Saturated two-photon ionisation in a Gaussian focus: how the ion count responds

THE QUESTION

A laser pulse is focused by a 10 cm lens into a dilute vapour of sputtered wiring-metal atoms, which it ionises by two-photon absorption. The pulse is strong enough to saturate the ionisation at the centre of the focus. In which direction, and by what factor, does the number N of ions per pulse change if we

1. double the pulse energy,
2. double the focal length,
3. double the beam radius ahead of the lens,
4. double the pulse duration,
5. double the two-photon cross section,
6. take an atom that needs three photons,
7. collect the ions from a limited length of the beam?

Each change is made from the same starting point, with the other settings held fixed.

PREMISES AND CONVENTIONS

The beam is a paraxial Gaussian beam of wavelength λ and photon energy ħω = hc/λ. Beam radii are taken where the intensity is 1/e² of its value on the axis. The incoming beam has a waist of radius wL in the front focal plane of a thin, aberration-free lens of focal length f, which passes the whole beam. The new waist then lies in the back focal plane, with radius w0 and Rayleigh length zR given by

w0 = λf/(π wL),   zR = π w0²/λ.

Let r be the distance from the axis, z the distance from the focus along it, and ζ = z/zR. The intensity is

I = [I0/(1 + ζ²)] exp{−2r²/[w0²(1 + ζ²)]}.   (1)

The pulse is rectangular in time, with energy E and duration τ. Integrating (1) over a plane of fixed z gives the power π w0² I0/2, so the peak intensity is

I0 = 2E/(π w0² τ).   (2)

The atoms have a uniform number density n and stay at rest during the pulse. The vapour neither attenuates nor refracts the beam, and no ions are made or lost in collisions. Except in change 7, the vapour and the beam (1) are taken to extend over all z, and every ion is counted.

The photon order m is the smallest number of photons whose combined energy exceeds the ionisation energy. An atom is ionised at the rate σm (I/ħω)^m, where σm is the generalised cross section, and no intermediate state is populated. The neutral fraction then decays exponentially during the pulse, and the probability of ionisation at its end is

P = 1 − exp(−U),   U = (I/Is)^m,   Is = ħω (σm τ)^(−1/m).   (3)

This defines the saturation intensity Is as the intensity at which P = 1 − 1/e. We call s = I0/Is the saturation parameter. The strong limit means s ≫ 1 and the weak limit s ≪ 1.

THE VOLUME ABOVE THE SATURATION INTENSITY

For s > 1, setting I = Is in (1) gives the surface that encloses the saturated region:

r² = (w0²/2)(1 + ζ²) ln[s/(1 + ζ²)].

The surface closes on the axis at ζ = ±x, where x = √(s − 1). Adding the discs of area πr² and using the symmetry in z gives the enclosed volume

V = V0 ∫₀^x (1 + ζ²) ln[s/(1 + ζ²)] dζ,   V0 = π w0² zR = π² w0⁴/λ.

Integrate by parts, with ζ + ζ³/3 as the antiderivative of 1 + ζ². The boundary term vanishes, because this antiderivative is zero at ζ = 0 and the logarithm is zero at ζ = x. What remains is

V/V0 = (2/3) ∫₀^x ζ²(3 + ζ²)/(1 + ζ²) dζ = (2/3) ∫₀^x [ζ² + 2 − 2/(1 + ζ²)] dζ.

The result is the focal-volume law

V = V0 g(s),   g(s) = (2/9)x³ + (4/3)x − (4/3) arctan x,   (4)

with g = 0 for s ≤ 1. In the strong limit the cubic term dominates and g approaches (2/9)s^(3/2).

The exponent 3/2 can be read from the shape of the region. Its length is 2x zR, which in the strong limit becomes 2(f/wL)√[2E/(πτIs)]. For s ≥ e its radius is largest where 1 + ζ² = s/e, and there it equals

rmax = w0 √[s/(2e)] = √[E/(π e τ Is)].

The length and both transverse dimensions thus grow as √E, and the volume as E^(3/2). The length is proportional to f/wL, whereas rmax does not contain the focusing at all.

FROM THE VOLUME TO THE ION COUNT

The count is N = n ∫ P dV, and P has no sharp edge at I = Is. To use (4), write P as the integral of e^(−u) over u from 0 to U. A given u contributes at the points where I > Is u^(1/m), and by (4) these points fill the volume V0 g(s u^(−1/m)). Exchanging the two integrations gives

N = n V0 Gm(s),   Gm(s) = ∫₀^(s^m) e^(−u) g(s u^(−1/m)) du.   (5)

The substitution u = (s cos²θ)^m turns the x of (4) into tan θ and gives the form that we evaluate numerically:

Gm(s) = 2m ∫₀^(π/2) [(2/9)tan³θ + (4/3)(tan θ − θ)] tan θ · u e^(−u) dθ.   (6)

Strong limit. The ratio g(y)/y^(3/2) is bounded for y ≥ 1 and tends to 2/9 at large y. By dominated convergence, Gm(s)/s^(3/2) therefore tends to 2/9 times the integral of u^(−3/(2m)) e^(−u) over all positive u. This integral is a gamma function, finite for m > 3/2, so for every photon order m ≥ 2

Gm(s) → Cm s^(3/2),   Cm = (2/9) Γ(1 − 3/(2m)).   (7)

The photon order enters the coefficient Cm and leaves the exponent unchanged. Inserting w0, V0 and (2) gives the strong-limit count in terms of the settings:

N∞ = n Cm √(8/π) (f/wL) [E/(τ Is)]^(3/2).   (8)

Weak limit. Where U is small, P approaches U. The integral of U over a plane of fixed z is s^m π w0² (1 + ζ²)^(1−m)/(2m). For m = 1 it is independent of z, so the count in an unbounded vapour diverges, and this order is excluded from (7). For m ≥ 2 the integral over z converges and the weak-limit count is proportional to s^m. For m = 2 it is

Nw = (π/4) n V0 s² = π n σ2 E²/[λ τ (ħω)²].   (9)

The waist has cancelled from (9). Since P < U at every point, Nw is also an upper bound on the two-photon count at any s.

A RULE FOR THE SIGNS

Define the local exponent p = d ln Gm/d ln s. From (3), s ∂P/∂s = mU e^(−U). The inequality e^U > 1 + U gives 0 < U e^(−U) < P, and integration over the volume then gives

0 < p < m at every s.

For m = 2 and fixed wavelength, V0 is proportional to (f/wL)⁴ and s to E (wL/f)² √(σ2/τ). Taking the logarithmic differential of (5) at fixed density gives

d ln N = p d ln E + (4 − 2p) d ln(f/wL) + (p/2) d ln σ2 − (p/2) d ln τ.   (10)

Because 0 < p < 2, none of the four coefficients changes sign, so (10) fixes the direction of a finite change as well as of a small one. The size of the change follows by putting p = 3/2 in the strong limit and p = 2 in the weak limit.

THE STARTING POINT

The settings are λ = 350 nm, f = 10 cm, wL = 2 mm, E = 0.3 mJ and τ = 1 ns. The atom is a model with an assumed ionisation energy of 6 eV and an assumed cross section σ2 = 10⁻⁴⁸ cm⁴ s, at an assumed density n = 10¹⁰ cm⁻³. All results below belong to this model and to no particular metal. The photon energy is 3.54 eV, so one photon falls short of the ionisation energy and two exceed it. The formulas above give:

Waist radius: w0 = 5.57 µm
Rayleigh length: zR = 0.279 mm
Volume scale: V0 = 2.72 × 10⁻⁸ cm³
Peak intensity: I0 = 6.15 × 10¹¹ W/cm²
Saturation intensity: Is = 1.79 × 10¹⁰ W/cm²
Saturation parameter: s = 34.3
Length of the saturated region: 2x zR = 3.21 mm
Largest radius of that region: rmax = 14.0 µm
Reduced volume from (4): g = 48.5
Reduced count from (6): G2 = 167

The count is N = 4.53 × 10⁴ ions per pulse, against N∞ = 4.39 × 10⁴ from (8). Differentiating (6) under the integral sign gives p = 1.47, close to 3/2, so we base the predictions on the strong limit.

The saturated region holds nV0 g atoms, and the share of the ions made inside it is therefore below g/G2 = 0.291. More than two thirds of the ions come from the partly ionised vapour outside it. In the strong limit this outer contribution grows with the same power of s as V does, and N/(nV) tends to Γ(1/4) = 3.63.

CHANGE 1: TWICE THE PULSE ENERGY

Reasoning. The probability at the centre is already close to 1, so the gain has to come from atoms farther out. The scale V0 stays fixed and s doubles. Each of the three dimensions of the saturated region grows by √2 in the strong limit. We predict a rise by the factor 2^(3/2) = 2.83, against 4 in the weak limit.

Calculation. At s = 68.6 the volume (4) is larger by the factor 2.73, and the count (6) by the factor 2.79. On a plot of ln N against ln E the line through the two points has the slope 1.48, although each ion has absorbed two photons.

CHANGE 2: TWICE THE FOCAL LENGTH

Reasoning. With f = 20 cm the waist doubles, so s falls by a factor of 4 while V0 grows by a factor of 16. The two effects compete, and the positive coefficient 4 − 2p in (10) says that the volume wins. In the strong limit the factor is 16/4^(3/2) = 2: the saturated region keeps its largest radius and doubles its length. We predict twice as many ions at a quarter of the peak intensity.

Calculation. The saturation parameter falls to 8.57, which is still above e, so rmax is unchanged. The length of the region grows from 3.21 mm to 6.13 mm. Equation (6) gives a count larger by the factor 2.10.

The gain cannot continue in proportion to f, because the bound (9) does not depend on the lens. At our starting point that bound is 5.53 times the count. A lens of f = 80 cm would give a factor of 8 according to (8), which exceeds the bound. With this lens s = 0.536, so the premise s ≫ 1 of (8) is no longer met, and (6) gives the factor 5.39. As f grows, the two-photon count rises steadily towards Nw.

CHANGE 3: TWICE THE BEAM RADIUS AHEAD OF THE LENS

Reasoning. The lens and the incoming beam enter through the ratio f/wL, so doubling wL acts like halving f. The waist halves, s grows by a factor of 4, and V0 falls by a factor of 16. The saturated region keeps its largest radius and, in the strong limit, loses half its length. We predict that the tighter focus halves the count.

Calculation. The peak intensity rises to 2.46 × 10¹² W/cm² and s to 137. Equation (6) gives the factor 0.489. By (10), no tightening of the focus at fixed E and τ can raise the two-photon count under our premises.

CHANGE 4: TWICE THE PULSE DURATION

Reasoning. At fixed energy, (2) halves I0. The atoms are exposed for twice as long, so by (3) the saturation intensity falls too, by the smaller factor √2. The net effect is that s falls by √2 at fixed V0. We predict a drop by the factor 2^(−3/4) = 0.595, against 1/2 in the weak limit.

Calculation. At s = 24.2, equation (6) gives the factor 0.601.

The sign depends on what is held fixed. If the pulse is lengthened at constant power, E doubles along with τ, and the coefficients in (10) add to p − p/2 = p/2, which is positive. Then I0 is unchanged, s rises by √2, and (6) gives a rise by the factor 1.67.

CHANGE 5: TWICE THE CROSS SECTION

Reasoning. The beam is unchanged, and Is falls by √2. The surface I = Is moves outwards and encloses more atoms, so the count responds to σ2 even though the centre of the focus is saturated. We predict a rise by the factor 2^(3/4) = 1.68, against 2 in the weak limit.

Calculation. At s = 48.5, equation (6) gives the factor 1.67, the same as for the longer pulse at constant power, because s and V0 are the same in the two cases.

Now let two species A and B, both ionised by two photons, share the focus. When both are in the strong limit, (8) gives

NA/NB = (nA/nB)(σ2,A/σ2,B)^(3/4).

The pulse energy has cancelled. Raising it therefore does not turn the ratio of the counts into the ratio of the densities when the cross sections differ.

CHANGE 6: THREE PHOTONS IN PLACE OF TWO

Take a second model atom with an assumed ionisation energy of 9 eV, which needs three photons at our wavelength. Its cross section is assumed to be σ3 = 3.16 × 10⁻⁷⁷ cm⁶ s², the value that leaves Is unchanged.

Reasoning. The values of s, V0 and V stay as they were. The higher order raises P inside the saturated region and lowers it outside, where most of the two-photon ions were made. Equation (7) settles the balance in the strong limit: the count changes by the factor C3/C2 = Γ(1/2)/Γ(1/4) = 0.489, a drop to about one half. The response to a doubling of the energy should remain 2^(3/2), against 8 in the weak limit.

Calculation. Equation (6) with m = 3 gives 0.501 times the two-photon count. Doubling the energy then multiplies the three-photon count by 2.76, to be compared with 2.79 for two photons. The slopes of ln N against ln E are 1.46 and 1.48, both close to 3/2, so the slope in the strong limit does not reveal the photon order.

The response to the lens does distinguish the two atoms. The exponent of f is 4 − 2p for either order, but for m = 3 the weak limit has p = 3. The three-photon count therefore grows as f for tight, strongly saturated foci and falls as f^(−2) for loose, weak ones. It has a maximum at a finite focal length, whereas the two-photon count has none.

The ion count N from (5) and (6) is plotted against the focal length for both atoms, at fixed E = 0.3 mJ, τ = 1 ns, wL = 2 mm and n = 10¹⁰ cm⁻³. At short focal lengths both counts grow in proportion to f, the two-photon count along the strong limit (8) and the three-photon count at about half that value. As the focus loosens and saturation is lost, the two-photon count levels off towards the bound Nw = 2.51 × 10⁵, while the three-photon count passes through its maximum and falls.

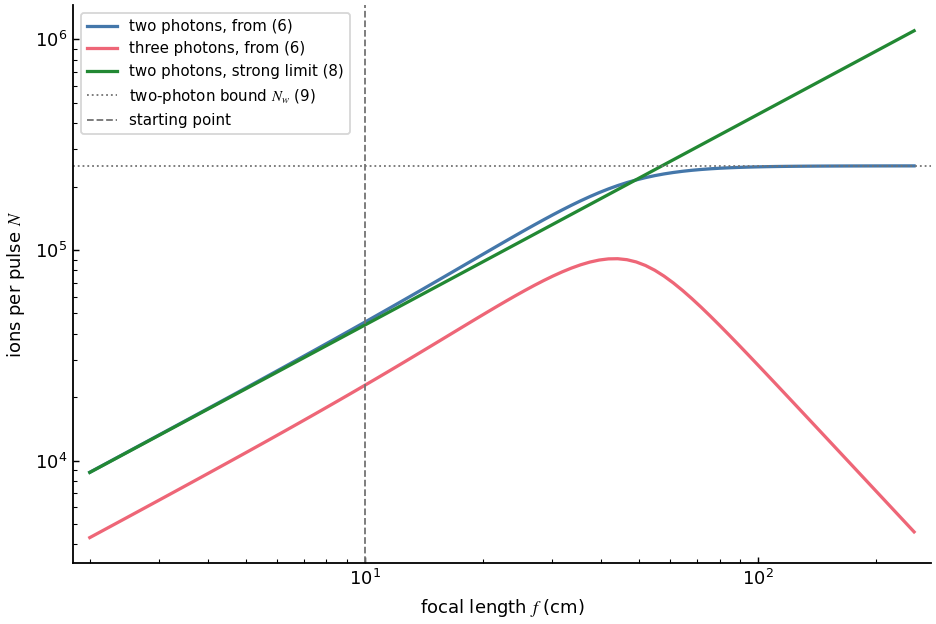

CHANGE 7: A LIMITED COLLECTION LENGTH

Return to m = 2, and count the ions made between z = −L/2 and z = L/2. Write ℓ = L/(2zR).

Reasoning. Ions are discarded, so the count falls. Once the saturated region is longer than L, the counted part of it cannot lengthen with rising energy. In a thin slice at the waist its area is (π w0²/2) ln s, by the equation of the surface I = Is. We predict that shortening L weakens the response to energy, from the power 3/2 to a logarithm.

Calculation. In a plane of fixed ζ, U falls from its axial value U0 = s²/(1 + ζ²)² as exp(−4r²/w²), where w² = w0²(1 + ζ²). Hence 2πr dr = −(πw²/4) dU/U, and the integral of P over the plane is (πw²/4) Ein(U0), with

Ein(U0) = ∫₀^U0 (1 − e^(−U)) dU/U = γ + ln U0 + E₁(U0).

Here γ is Euler's constant and E₁ is the exponential integral, which vanishes at large argument. Adding the planes gives

NL = (n V0/2) ∫₀^ℓ (1 + ζ²) Ein[s²/(1 + ζ²)²] dζ.   (11)

For four collection lengths, (11) gives:

L in mm | NL/N | factor on doubling E
100 | 0.980 | 2.76
10 | 0.804 | 2.50
1 | 0.0667 | 1.23
0.1 | 0.00414 | 1.18

The response weakens from row to row, as predicted. For ℓ ≪ 1 and s ≫ 1, equation (11) reduces to

NL = n L (π w0²/4)(γ + 2 ln s).   (12)

Doubling the energy adds 2 ln 2 to the last bracket, a factor of 1.18 at our starting point, in agreement with the last row. Doubling the cross section adds ln 2, a factor of 1.09. The latter factor tends to 1 as s grows, so in a thin slice the ratio of the counts of two species does approach the ratio of their densities.

For a long collection region, the inequality Ein(U0) < U0 bounds the number of discarded ions:

N − NL < n V0 (s²/2) arctan(1/ℓ) < n V0 s²/(2ℓ).

Relative to N∞, the loss is thus below √s/(2 C2 ℓ). The two-photon form of (8) therefore carries over to a finite collection length when 1 ≪ s ≪ ℓ², that is, when the saturated region is much longer than zR and much shorter than L.

THE FIVE DOUBLINGS COMPARED

The entries are the factors by which the two-photon count changes when every ion is collected.

Quantity doubled | weak limit (9) | strong limit (8) | integral (6)
Pulse energy | 4 | 2.83 | 2.79
Focal length | 1 | 2 | 2.10
Incoming beam radius | 1 | 1/2 | 0.489
Duration at fixed energy | 1/2 | 0.595 | 0.601
Cross section | 2 | 1.68 | 1.67

The difference between the last two columns comes from the quotient G2/(C2 s^(3/2)), which is 1.085 at s = 8.57, 1.032 at the starting point and 1.010 at s = 137. Each calculated factor is the strong-limit factor multiplied by the ratio of this quotient after and before the change. The two changes that lower s come out above the prediction, and the three that raise s come out below it. The strong limit gives the right sign in all five cases, and the largest departure from it is 5.2 %, for the longer lens.